# Border traps: why capacitance falls logarithmically with frequency while loss stays constant

Border traps sit inside a gate oxide and exchange electrons with the semiconductor by tunnelling. Their added capacitance and loss follow from one rate equation and two integrals. At each **Predict** prompt, commit to an answer before reading on.

## 1. Premises and conventions

Depth $x$ runs from the semiconductor surface, $x=0$, into an oxide of thickness $t$. Small signals vary as $e^{j\omega t'}$, with $t'$ the time, and $q>0$ is the elementary charge. All capacitances and conductances are per unit area.

1. The trap density $N_{bt}$, per volume and per energy, is uniform in depth and over an energy range many $k_BT$ wide on both sides of the Fermi level $E_F$.
2. Traps exchange electrons with the conduction band of the semiconductor alone. The capture coefficient is $c(x)=c_0e^{-2\kappa x}$, with $c_0$ and $\kappa$ independent of energy.
3. The surface electron density $n_0$ is nondegenerate and follows the signal without delay.
4. The traps are dilute, and the layer that responds is thin. The small-signal potential in that layer therefore equals the surface potential $\psi$, measured from the semiconductor bulk, with $|q\psi|\ll k_BT$.
5. The frequency satisfies $\omega\tau_0\ll1$ and $\omega\tau_0e^{2\kappa t}\gg1$, where $\tau_0=1/(c_0n_0)$.

The trap admittance is referred to $\psi$, not to the gate voltage:

$$Y_{bt}=G_{bt}+j\omega C_{bt}=j\omega\tilde C,\qquad \tilde C=C_{bt}-j\,\frac{G_{bt}}{\omega}.$$

It stands in parallel with the semiconductor capacitance $C_s$.

## 2. One trap level

A trap with occupancy $f$ gains electrons by capture and loses them by emission at rate $e$:

$$\frac{df}{dt'}=c\,n\,(1-f)-e f .$$

In equilibrium the two terms cancel, so $e=c\,n_0(1-f_0)/f_0$. The equilibrium occupancy is

$$f_0=\frac{1}{1+e^{(E-E_F)/k_BT}},$$

where a constant degeneracy factor is absorbed in the origin of the trap energy $E$.

> **Predict.** A positive $\psi$ lowers the band edge and the trap level together. Which changes to first order: the electron density, the emission rate, or both?

The electron density changes. The emission rate stays fixed, because the separation between trap level and band edge is fixed. Boltzmann statistics give $\delta n=n_0\,q\psi/k_BT$. Linearising the rate equation then yields

$$j\omega\,\delta f=c\,n_0(1-f_0)\frac{q\psi}{k_BT}-(c\,n_0+e)\,\delta f .$$

The equilibrium condition turns the last bracket into

$$c\,n_0+e=c\,n_0\left(1+\frac{1-f_0}{f_0}\right)=\frac{c\,n_0}{f_0}.$$

Define $\tau(x)=1/(c\,n_0)=\tau_0e^{2\kappa x}$ and solve for $\delta f$:

$$\delta f=\frac{q\psi}{k_BT}\,\frac{f_0(1-f_0)}{1+j\omega\tau f_0}.$$

## 3. Sum over energy

Each trap takes up the charge $-q\,\delta f$. A positive capacitance corresponds to negative charge at positive $\psi$, so a layer of thickness $dx$ contributes

$$d\tilde C=q^2N_{bt}\,dx\int_{-\infty}^{\infty}\frac{f_0(1-f_0)}{k_BT}\,\frac{dE}{1+j\omega\tau f_0}.$$

The infinite limits are justified by premise 1, since $f_0(1-f_0)$ decays exponentially away from $E_F$.

> **Predict.** Which change of variable removes the temperature from this integral?

Use the occupancy itself. Since $df_0/dE=-f_0(1-f_0)/k_BT$, and $f_0$ runs from 1 down to 0 as $E$ rises,

$$d\tilde C=q^2N_{bt}\,dx\int_0^1\frac{df_0}{1+j\omega\tau f_0}
=q^2N_{bt}\,dx\,\frac{\ln(1+j\omega\tau)}{j\omega\tau}.$$

Write $u=\omega\tau$ and use $\ln(1+ju)=\tfrac12\ln(1+u^2)+j\arctan u$. Separating real and imaginary parts gives

$$\frac{dC_{bt}}{dx}=q^2N_{bt}\frac{\arctan u}{u},\qquad
\frac{d(G_{bt}/\omega)}{dx}=q^2N_{bt}\frac{\ln(1+u^2)}{2u}.$$

For $u\ll1$ the first function tends to 1 and the second to 0: these traps follow the signal. For $u\gg1$ both tend to 0: these traps are too slow.

## 4. Sum over depth

The depth enters through $u=\omega\tau_0e^{2\kappa x}$ alone, so $dx=du/(2\kappa u)$. Let

$$a=\omega\tau_0,\qquad b=\omega\tau_0e^{2\kappa t},\qquad A=\frac{q^2N_{bt}}{2\kappa}.$$

The two sums become

$$C_{bt}=A\int_a^b\frac{\arctan u}{u^2}\,du,\qquad
\frac{G_{bt}}{\omega}=A\int_a^b\frac{\ln(1+u^2)}{2u^2}\,du .$$

> **Predict.** Near $u=0$, how does each integrand behave? Which integral must therefore depend strongly on its lower limit?

The first integrand behaves as $1/u$ and produces a logarithm. The second tends to $1/2$ and remains integrable down to zero. The full integrals confirm this.

### Capacitance

Integration by parts gives

$$\int\frac{\arctan u}{u^2}\,du=-\frac{\arctan u}{u}+\int\frac{du}{u(1+u^2)} .$$

With $1/[u(1+u^2)]=1/u-u/(1+u^2)$, the remaining integral is $\ln u-\tfrac12\ln(1+u^2)=-\tfrac12\ln(1+1/u^2)$. Hence

$$C_{bt}=A\,[F(a)-F(b)],\qquad F(u)=\frac{\arctan u}{u}+\frac12\ln\!\left(1+\frac1{u^2}\right).$$

For small $a$,

$$F(a)=1+\ln\frac1a+\frac{a^2}{6}+O(a^4),$$

and for large $b$, $F(b)\simeq\pi/(2b)$. Premise 5 removes the corrections.

### Loss

Integration by parts gives

$$\int\frac{\ln(1+u^2)}{2u^2}\,du=-\frac{\ln(1+u^2)}{2u}+\int\frac{du}{1+u^2}.$$

Hence

$$\frac{G_{bt}}{\omega}=A\,[H(b)-H(a)],\qquad H(u)=\arctan u-\frac{\ln(1+u^2)}{2u}.$$

For small $a$, $H(a)\simeq a/2$. For large $b$, $H(b)\simeq\pi/2-(1+\ln b)/b$. Premise 5 leaves $\pi/2$.

### Result

$$\boxed{C_{bt}=\frac{q^2N_{bt}}{2\kappa}\left[1+\ln\frac{1}{\omega\tau_0}\right],\qquad
\frac{G_{bt}}{\omega}=\frac{\pi q^2N_{bt}}{4\kappa}}$$

These are the leading terms under premises 1 to 5.

## 5. Read the result as a moving depth

Define the probe depth $x_\omega$ by $\omega\tau(x_\omega)=1$:

$$x_\omega=\frac{1}{2\kappa}\ln\frac1{\omega\tau_0}.$$

The capacitance becomes

$$C_{bt}=q^2N_{bt}\left(x_\omega+\frac1{2\kappa}\right).$$

It equals the response of fully following traps in a layer of thickness $x_\omega+1/(2\kappa)$.

> **Predict.** Lower the frequency by a factor of 10. What happens to the depth profile of the loss?

Since $u=e^{2\kappa(x-x_\omega)}$, the profile keeps its shape and moves deeper by $\ln10/(2\kappa)$. While it stays clear of both oxide boundaries, its area is unchanged, so $G_{bt}/\omega$ is constant. The conductance $G_{bt}$ itself is then proportional to $\omega$.

The loss peak moves deeper at unchanged height and width when the frequency is lowered, while the plateau of the capacitance profile grows longer. The curves show $d(G_{bt}/\omega)/dx$ and $dC_{bt}/dx$, both divided by $q^2N_{bt}$, against the scaled depth $2\kappa x$ for $\omega\tau_0$ fixed at 0.01 and at 1 × 10⁻⁴.

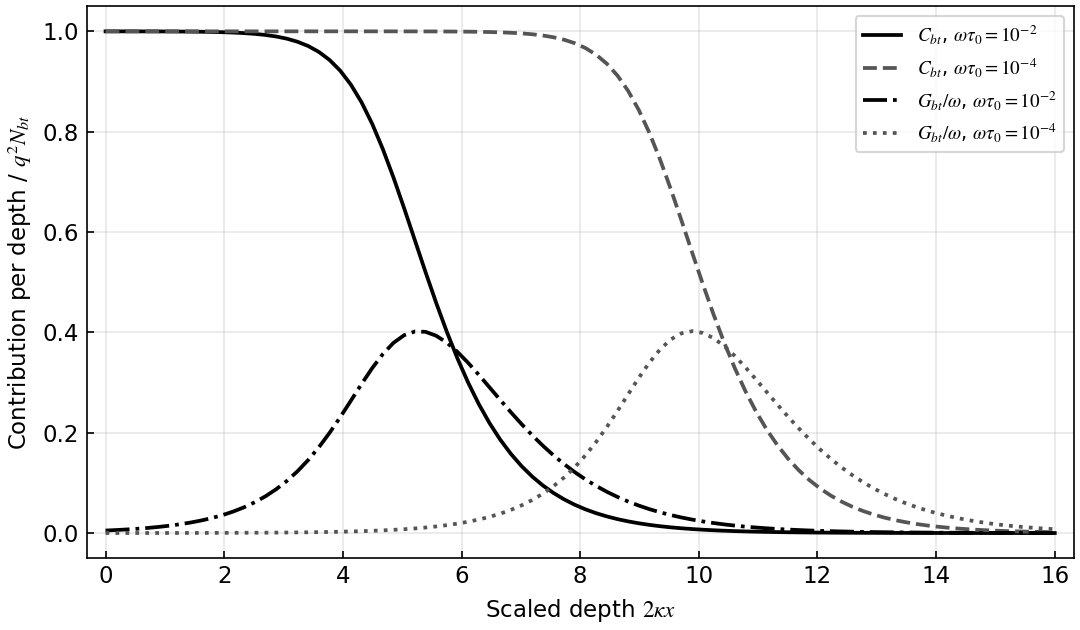

The capacitance does change, because more traps now follow the signal:

$$\frac{dC_{bt}}{d\ln\omega}=-\frac{q^2N_{bt}}{2\kappa},\qquad
\frac{G_{bt}}{\omega}=-\frac{\pi}{2}\frac{dC_{bt}}{d\ln\omega}.$$

The second relation contains neither $N_{bt}$ nor $\kappa$. It links the loss to the slope of $C_{bt}$ against $\ln\omega$. If $\kappa$ is known, either the loss or this slope yields $N_{bt}$.

## 6. Numerical illustration: Al₂O₃ on n-type Ge

Take a model gate stack at 300 K: a 8 nm Al₂O₃ film on n-type Ge with 10¹⁶ ionised donors per cm³. The dc bias sets flat band, so $n_0$ equals the donor density, and holes are neglected.

The assumed model parameters are:

- trap density $N_{bt}$: 2 × 10¹⁸ $\mathrm{eV^{-1}\,cm^{-3}}$
- decay constant $\kappa$: 4 $\mathrm{nm^{-1}}$
- capture coefficient $c_0$: 10⁻⁸ $\mathrm{cm^3\,s^{-1}}$
- relative permittivity of the oxide film: 8

The interface time constant is $\tau_0=1/(c_0n_0)$, or 10 ns. The prefactor $A=q^2N_{bt}/(2\kappa)$ is 4.01 nF/cm². In this product the density per eV is converted to a density per joule.

> **Predict.** Between successive rows of the table the frequency rises tenfold. Which columns change by equal steps, and which stays fixed?

| Frequency (kHz) | $\omega\tau_0$ | $x_\omega$ (nm) | $C_{bt}$ (nF/cm²) | $G_{bt}/\omega$ (nF/cm²) |
|---|---|---|---|---|
| 1 | 6.28 × 10⁻⁵ | 1.21 | 42.8 | 6.29 |
| 10 | 6.28 × 10⁻⁴ | 0.922 | 33.5 | 6.29 |
| 100 | 0.00628 | 0.634 | 24.3 | 6.29 |

The probe depth and the capacitance fall by equal steps; the loss stays fixed. Each tenfold rise in frequency lowers $C_{bt}$ by $A\ln10$, which is 9.22 nF/cm². The loss divided by this step is $\pi/(2\ln10)$, or 0.682.

**Check premise 5.** The correction to the loss from the lower limit is the fraction $\omega\tau_0/\pi$. It is largest in the last row, where it amounts to 0.20 percent. At the other limit, the smallest value of $\omega\tau_0e^{2\kappa t}$ in the table is 3.9 × 10²³, so the oxide is deep enough.

**Check premise 4.** At flat band, the linearised Poisson equation in the semiconductor, with $y$ the distance from its surface, is

$$\frac{d^2\psi}{dy^2}=\frac{\psi}{L_D^2},\qquad
L_D=\sqrt{\frac{\varepsilon_s k_BT}{q^2n_0}} .$$

Its decaying solution gives $C_s=\varepsilon_s/L_D$. With the compiled relative permittivity of Ge, 16.2 (Ioffe Institute, 300 K), $C_s$ is 298 nF/cm².

Gauss's law bounds the potential drop $\Delta\psi$ between the surface and depth $x_\omega$. The charge on the semiconductor side of any plane in this layer has an amplitude of at most $(C_s+C_{bt}+G_{bt}/\omega)|\psi|$, so

$$\frac{|\Delta\psi|}{|\psi|}\le\frac{x_\omega}{\varepsilon_{ox}}\left(C_s+C_{bt}+\frac{G_{bt}}{\omega}\right).$$

This estimate uses the charges calculated with a uniform potential. Both $x_\omega$ and $C_{bt}$ are largest at the lowest frequency, where the bound is 0.059. It is below one tenth throughout the table, which supports premise 4 for this model stack.

At 10 kHz, the model therefore gives an added capacitance of 33.5 nF/cm² and a loss $G_{bt}/\omega$ of 6.29 nF/cm².